Dear colleague,

A ghost state is a level that a pseudised atom has and that its builder did not intend. For a PAW channel with one projector it can be found by counting the levels of the local potential and reading one sign. The example is a model s channel with levels labelled 5s and 6s, after the hafnium atom of a gate oxide. It is treated with the 5s semicore level kept among the valence levels and with the 5s level frozen into the core. All numbers of the model are assumed, so its energies are not those of hafnium.

## Premises and result

Take the s functions of a spherical atom in an orthonormal basis of finite dimension $d$. The smooth local Hamiltonian $H_{\rm loc}$ has levels $E_n$ and states $|n\rangle$. With one projector $|\tilde p\rangle$, the PAW operators are

$$\tilde H=H_{\rm loc}+D\,|\tilde p\rangle\langle\tilde p|,\qquad S=1+q\,|\tilde p\rangle\langle\tilde p| .$$

Here $q$ is the norm of the all-electron partial wave inside the augmentation sphere minus that of the smooth one, and $D$ is the one-centre energy coefficient. Both are real and fixed while the levels are sought. The levels $\varepsilon$ solve $\tilde H\psi=\varepsilon S\psi$. Define

$$w(\varepsilon)=D-\varepsilon q,\qquad G(\varepsilon)=\sum_n\frac{|\langle n|\tilde p\rangle|^2}{E_n-\varepsilon},\qquad F=1+wG,$$

$$b=\langle\tilde p|\tilde p\rangle>0,\qquad s=1+qb,\qquad h=\langle\tilde p|\tilde H|\tilde p\rangle .$$

The overlap $S$ has the eigenvalue $s$ along $\tilde p$ and the eigenvalue 1 on every vector orthogonal to it. Hence $S>0$ means $s>0$, which is assumed throughout. Let $N(\varepsilon)$ and $N_{\rm loc}(\varepsilon)$ be the numbers of levels strictly below $\varepsilon$ for the full and the local problem. Let $\theta(x)=1$ for $x>0$ and $\theta(x)=0$ otherwise. The result has four parts.

1. An energy $\varepsilon\neq E_n$ is a level if and only if $F(\varepsilon)=0$.
2. If $\varepsilon$ is neither a level nor one of the $E_n$, then $N=N_{\rm loc}$ for $F>0$. For $F<0$, $N=N_{\rm loc}+1$ if $w<0$ and $N=N_{\rm loc}-1$ if $w>0$.
3. At a level $\varepsilon_r\ne E_n$, with $w_r=w(\varepsilon_r)$,
$$N(\varepsilon_r)=N_{\rm loc}(\varepsilon_r)-\theta(w_r).$$
4. Let $s\to0^+$ while $h\le-\eta$ for some fixed $\eta>0$. Then the lowest level goes to $-\infty$, and no other level does.

Part 3 is the ghost criterion. If $m$ levels are intended below the reference level $\varepsilon_r$, the number of ghosts below it is

$$n_{\rm ghost}=N_{\rm loc}(\varepsilon_r)-\theta(w_r)-m .$$

A negative value means that an intended level is missing. For the 6s reference, $m=1$ if 5s is kept and $m=0$ if 5s is frozen.

## First derivation: follow a function of energy

This route assumes in addition that the $E_n$ are distinct, $E_1<E_2<\dots<E_d$, and that every $\langle n|\tilde p\rangle$ is non-zero.

**The level equation.** Written out, the eigenproblem is

$$(H_{\rm loc}-\varepsilon)\psi=-w\,|\tilde p\rangle\langle\tilde p|\psi\rangle .$$

For $\varepsilon\ne E_n$, invert the left-hand operator and project on $\tilde p$. This gives $\langle\tilde p|\psi\rangle(1+wG)=0$. If $\langle\tilde p|\psi\rangle$ vanished, $\psi$ would vanish too, so $F=0$. Conversely, if $F=0$, the vector $u=(H_{\rm loc}-\varepsilon)^{-1}\tilde p$ solves the problem, because

$$(H_{\rm loc}-\varepsilon)u+w\,\tilde p\,\langle\tilde p|u\rangle=(1+wG)\,\tilde p=0 .$$

This is part 1.

For $\varepsilon=E_n$, project the eigenproblem on $|n\rangle$ to get $w\langle n|\tilde p\rangle\langle\tilde p|\psi\rangle=0$. The last factor cannot vanish. If it did, $\psi$ would be proportional to $|n\rangle$, which overlaps with $\tilde p$. So $E_n$ is a level if and only if $w(E_n)=0$. Both cases are contained in

$$\Phi(\varepsilon)\equiv w(\varepsilon)+\frac1{G(\varepsilon)}=0,$$

where $1/G$ takes its limiting value 0 at each $E_n$.

**The slope.** Since $G=\langle\tilde p|u\rangle$ and $G'=\langle u|u\rangle$, the Cauchy–Schwarz inequality gives $G^2\le bG'$. Therefore

$$\Phi'=-q-\frac{G'}{G^2}\le-q-\frac1b=-\frac sb<0 .$$

By continuity the bound holds at the $E_n$ as well. A positive overlap thus makes $\Phi$ fall on every interval where it is finite.

**One root per branch.** Between $E_j$ and $E_{j+1}$, $G$ rises from $-\infty$ to $+\infty$ and has one zero $z_j$. Below $E_1$ it is positive and above $E_d$ it is negative, so there are no other zeros. The $d-1$ zeros cut the energy axis into $d$ branches, and branch $j$ contains $E_j$ and no other local level.

Just to the right of a zero $\Phi\to+\infty$, and just to the left of one $\Phi\to-\infty$. On the two outer branches the slope bound drives $\Phi$ to $+\infty$ as $\varepsilon\to-\infty$ and to $-\infty$ as $\varepsilon\to+\infty$. Each branch therefore holds exactly one root $\varepsilon_j$. These are all $d$ levels, each of them simple.

**The count.** On branch $j$, both $N$ and $N_{\rm loc}$ equal $j-1$ or $j$, so they differ by at most one. There are two ways to differ:

- If $\varepsilon_j<\varepsilon<E_j$, then $N=N_{\rm loc}+1$. Here $G>0$ and $\Phi<0$, so $w<-1/G<0$.
- If $E_j<\varepsilon<\varepsilon_j$, then $N=N_{\rm loc}-1$. Here $G<0$ and $\Phi>0$, so $w>-1/G>0$.

In both cases $F=G\Phi<0$. When $\varepsilon$ lies below both or above both, $G$ and $\Phi$ have equal signs and $F>0$. At a zero of $G$, $F=1$ and the counts agree. This proves part 2.

Now put $\varepsilon=\varepsilon_r=\varepsilon_j$, so that $N=j-1$ and $w_r=-1/G(\varepsilon_r)$. If $\varepsilon_r<E_j$, then $w_r<0$ and $N_{\rm loc}=j-1$. If $\varepsilon_r>E_j$, then $w_r>0$ and $N_{\rm loc}=j$. This proves part 3.

**The escape.** Put $x=-\varepsilon$ and expand $G$ for large $x$:

$$G=\frac bx-\frac{\langle\tilde p|H_{\rm loc}|\tilde p\rangle}{x^2}+\dots,\qquad
\frac1G=\frac xb+\frac{\langle\tilde p|H_{\rm loc}|\tilde p\rangle}{b^2}+r(x),$$

with $r(x)\to0$. Since $h=\langle\tilde p|H_{\rm loc}|\tilde p\rangle+Db^2$,

$$\Phi=\frac{s\,x}{b}+\frac h{b^2}+r(x).$$

The remainder $r$ depends on neither $D$ nor $q$. Choose any $X$ so large that $-X<E_1$ and $|r(x)|<\eta/(2b^2)$ for $x\ge X$. Then $\Phi(-X)<0$ as soon as $s<\eta/(2bX)$. Because $\Phi$ falls with energy, the lowest root then lies below $-X$. As $X$ can be taken arbitrarily large, $\varepsilon_1\to-\infty$. Setting $\Phi=0$ gives the rate

$$\varepsilon_1=\frac{h+b^2r}{b\,s},\qquad \frac{\varepsilon_1}{h/(bs)}\to1 .$$

Every other root satisfies $\varepsilon_j>z_{j-1}$, and the $z_j$ do not depend on $D$ or $q$. So one level escapes, which is part 4. If instead $h\ge\eta>0$, the same expression is positive for all $x\ge X$, and the lowest level stays above $-X$.

## Second derivation: count negative eigenvalues

This route follows no root. It fixes one energy and counts signs, and it needs neither distinct $E_n$ nor non-zero overlaps.

**From levels to signs.** Let $\nu(M)$ be the number of negative eigenvalues of a Hermitian matrix $M$. Sylvester's law of inertia states that $\nu(TMT^\dagger)=\nu(M)$ for every invertible $T$, and that the number of zero eigenvalues is also unchanged. With $T=S^{-1/2}$, which exists because $S>0$,

$$S^{-1/2}(\tilde H-\varepsilon S)S^{-1/2}=S^{-1/2}\tilde HS^{-1/2}-\varepsilon .$$

The eigenvalues of $S^{-1/2}\tilde HS^{-1/2}$ are the levels. Hence $N(\varepsilon)=\nu(\tilde H-\varepsilon S)$, and likewise $N_{\rm loc}(\varepsilon)=\nu(A)$ with $A=H_{\rm loc}-\varepsilon$. The two matrices are linked by

$$\tilde H-\varepsilon S=A+w\,\tilde p\tilde p^\dagger ,$$

where $\tilde p$ is now written as a column.

**A matrix with one extra row.** Fix $\varepsilon\ne E_n$, so that $A$ is invertible. If $w=0$, the two matrices coincide, $N=N_{\rm loc}$ and $F=1$. If $w\neq0$, form

$$M=\begin{pmatrix}A&\tilde p\\ \tilde p^\dagger&-1/w\end{pmatrix}.$$

Eliminating the border with the help of $A$ gives

$$M=T_1\begin{pmatrix}A&0\\0&-1/w-G\end{pmatrix}T_1^\dagger,\qquad
T_1=\begin{pmatrix}1&0\\ \tilde p^\dagger A^{-1}&1\end{pmatrix},$$

because $\tilde p^\dagger A^{-1}\tilde p=G$. Eliminating it with the help of the corner element gives

$$M=T_2\begin{pmatrix}A+w\tilde p\tilde p^\dagger&0\\0&-1/w\end{pmatrix}T_2^\dagger,\qquad
T_2=\begin{pmatrix}1&-w\tilde p\\0&1\end{pmatrix}.$$

Both $T_1$ and $T_2$ are triangular with unit diagonal, hence invertible.

**Reading off the result.** Compare the zero eigenvalues of the two forms. In the first form $A$ has none, so there is one zero if $1/w+G=0$ and none otherwise. In the second form the corner is non-zero, so the zeros are those of $\tilde H-\varepsilon S$. Therefore $\varepsilon$ is a level if and only if $1+wG=0$, which is part 1.

Now compare the negative eigenvalues:

$$N_{\rm loc}+\theta\!\left(\frac1w+G\right)=N+\theta(w).$$

Since $1/w+G=F/w$, there are two cases away from a level:

- For $w>0$, $N-N_{\rm loc}=\theta(F)-1$. This is 0 for $F>0$ and $-1$ for $F<0$.
- For $w<0$, $N-N_{\rm loc}=\theta(-F)$. This is 0 for $F>0$ and $+1$ for $F<0$.

This is part 2. At a level $\varepsilon_r$ the argument $1/w_r+G$ is zero, its step function vanishes, and $N=N_{\rm loc}-\theta(w_r)$ remains. This is part 3.

**The escape.** For $S>0$ the lowest level is the minimum of $\langle\psi|\tilde H|\psi\rangle/\langle\psi|S|\psi\rangle$. The trial vector $\tilde p$ has $\langle\tilde p|S|\tilde p\rangle=b+qb^2=bs$, so

$$\varepsilon_1\le\frac{h}{b\,s}\le-\frac{\eta}{b\,s}\to-\infty .$$

Below the lowest local level $N_{\rm loc}=0$, and part 2 then allows at most one level. The second level therefore cannot follow, which is part 4.

## The s channel with and without 5s

The models use four local levels and assumed squared overlaps $|\langle n|\tilde p\rangle|^2$ of 0.4, 0.3, 0.2 and 0.1, so $b=1$. The assumed 6s reference is $\varepsilon_r=$ −5 eV. The local levels are assumed as well. The strength at the reference follows from part 1 as $w_r=-1/G(\varepsilon_r)$.

| Model | 5s | Local levels (eV) | $N_{\rm loc}(\varepsilon_r)$ | $w_r$ (eV) | $N(\varepsilon_r)$ | $m$ | Ghosts |
|---|---|---|---|---|---|---|---|
| A | kept | -50, -3, 8, 25 | 1 | −6.26 | 1 | 1 | 0 |
| B | frozen | -9, 2, 12, 30 | 1 | 23.5 | 0 | 0 | 0 |
| C | frozen | -20, -3, 8, 25 | 1 | −7.04 | 1 | 0 | 1 |

All three models have one local level below the reference. B and C differ in the sign of $w_r$, and that sign decides whether the local level leaves a ghost behind. A and C have the same count and the same sign, but in A the level below 6s is intended.

**Model A.** The count says that one level lies below 6s, but not where. To place it at an assumed 5s energy $\varepsilon_5=$ −60 eV, impose $D-\varepsilon q=-1/G(\varepsilon)$ at both energies:

$$q=\frac{1/G(\varepsilon_r)-1/G(\varepsilon_5)}{\varepsilon_r-\varepsilon_5},\qquad D=\varepsilon_rq-\frac1{G(\varepsilon_r)} .$$

This gives $q=$ −0.254, $D=$ −4.98 eV and $s=$ 0.746, so $S>0$ holds. Diagonalising the pair $(\tilde H,S)$ returns −60 eV and −5 eV as the two lowest levels.

**Models B and C.** Both take an assumed $q=$ −0.3 and $D=w_r+\varepsilon_rq$, which keeps the 6s level at the reference. In B the lowest level is then −5 eV, the 6s level itself. In C a ghost lies at −27.6 eV, below the 6s level at −5 eV.

**Changing $q$ in model C.** The strength $w_r=-1/G(\varepsilon_r)$ contains no $q$. By part 3, a change of $q$ that keeps the reference level and $S>0$ therefore leaves the number of ghosts below it unchanged. What moves is the ghost energy. Along this path

$$h=h_0+\varepsilon_r b\,s,\qquad h_0=\langle\tilde p|H_{\rm loc}|\tilde p\rangle+w_rb^2-\varepsilon_rb .$$

In model C, $h_0=$ −6.84 eV. With $\varepsilon_r<0$ this gives $h\le h_0<0$, and the premise of part 4 is met. For an assumed $s=$ 0.1 the ghost is at −95.7 eV. For an assumed $s=$ 0.001 it is at −6880 eV, while the leading form $h/(bs)$ gives −6840 eV. The 6s level stays at −5 eV.

$s$ is varied in the figure from 0.001 to 1, with the local levels, the overlaps and the reference $\varepsilon_r=$ −5 eV of model C held fixed; the vertical axis shows $-\varepsilon$, so deeper levels lie higher. As $s$ falls, the ghost sinks without limit and its curve merges with the leading form $h/(bs)$, which is too shallow at larger $s$. The 6s level does not move.

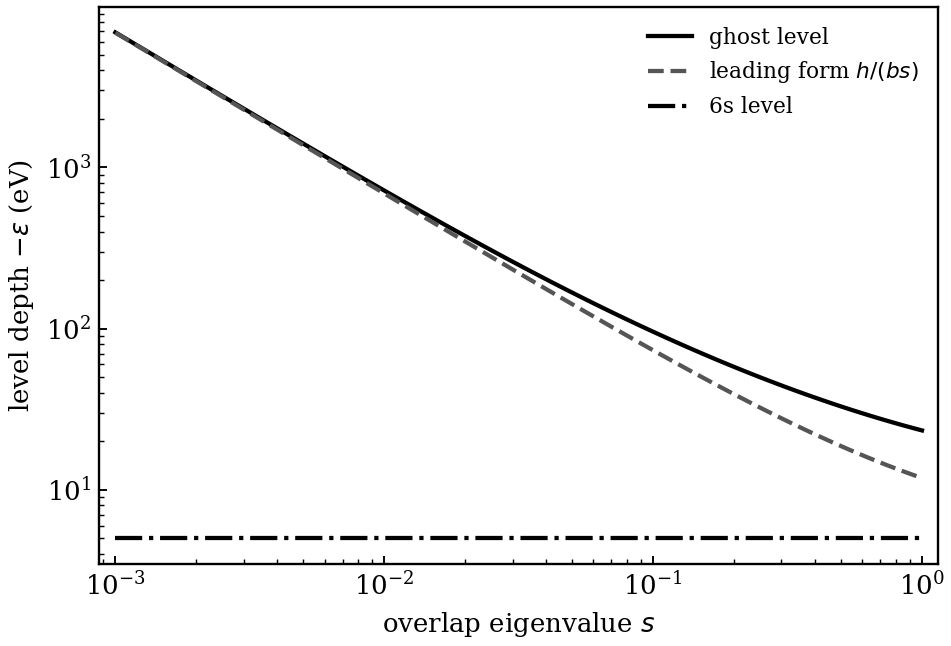

To test a one-projector data set of your own:

1. Check that $s=1+q\langle\tilde p|\tilde p\rangle$ is positive.
2. Count the local levels below the reference level.
3. Subtract one if $D-\varepsilon_rq$ is positive.
4. Subtract the number of levels intended below the reference.

With 5s frozen, a ghost-free result below 6s needs either no local level there and $w_r<0$, or one local level and $w_r>0$. With 5s kept, it needs one local level and $w_r<0$, or two and $w_r>0$. To look for ghosts above the reference, use part 2 at a higher test energy and compare $N$ with the number of levels intended below that energy.

## What each route assumes

Both routes assume a finite basis, one projector in the channel, real $D$ and $q$ that do not depend on the level sought, a fixed local potential, and $S>0$.

The first route also assumes distinct local levels that all overlap with $\tilde p$. It uses $S>0$ as a bound on the slope of $\Phi$. In return it covers levels that coincide with an $E_n$, puts one level on each branch, and yields the rate of escape and the case $h>0$.

The second route allows degenerate local levels and vanishing overlaps, but its count is made at energies different from every $E_n$. It uses $S>0$ to turn levels into signs and to justify the variational bound. That bound proves the escape without giving its rate.

With best wishes,

your theorist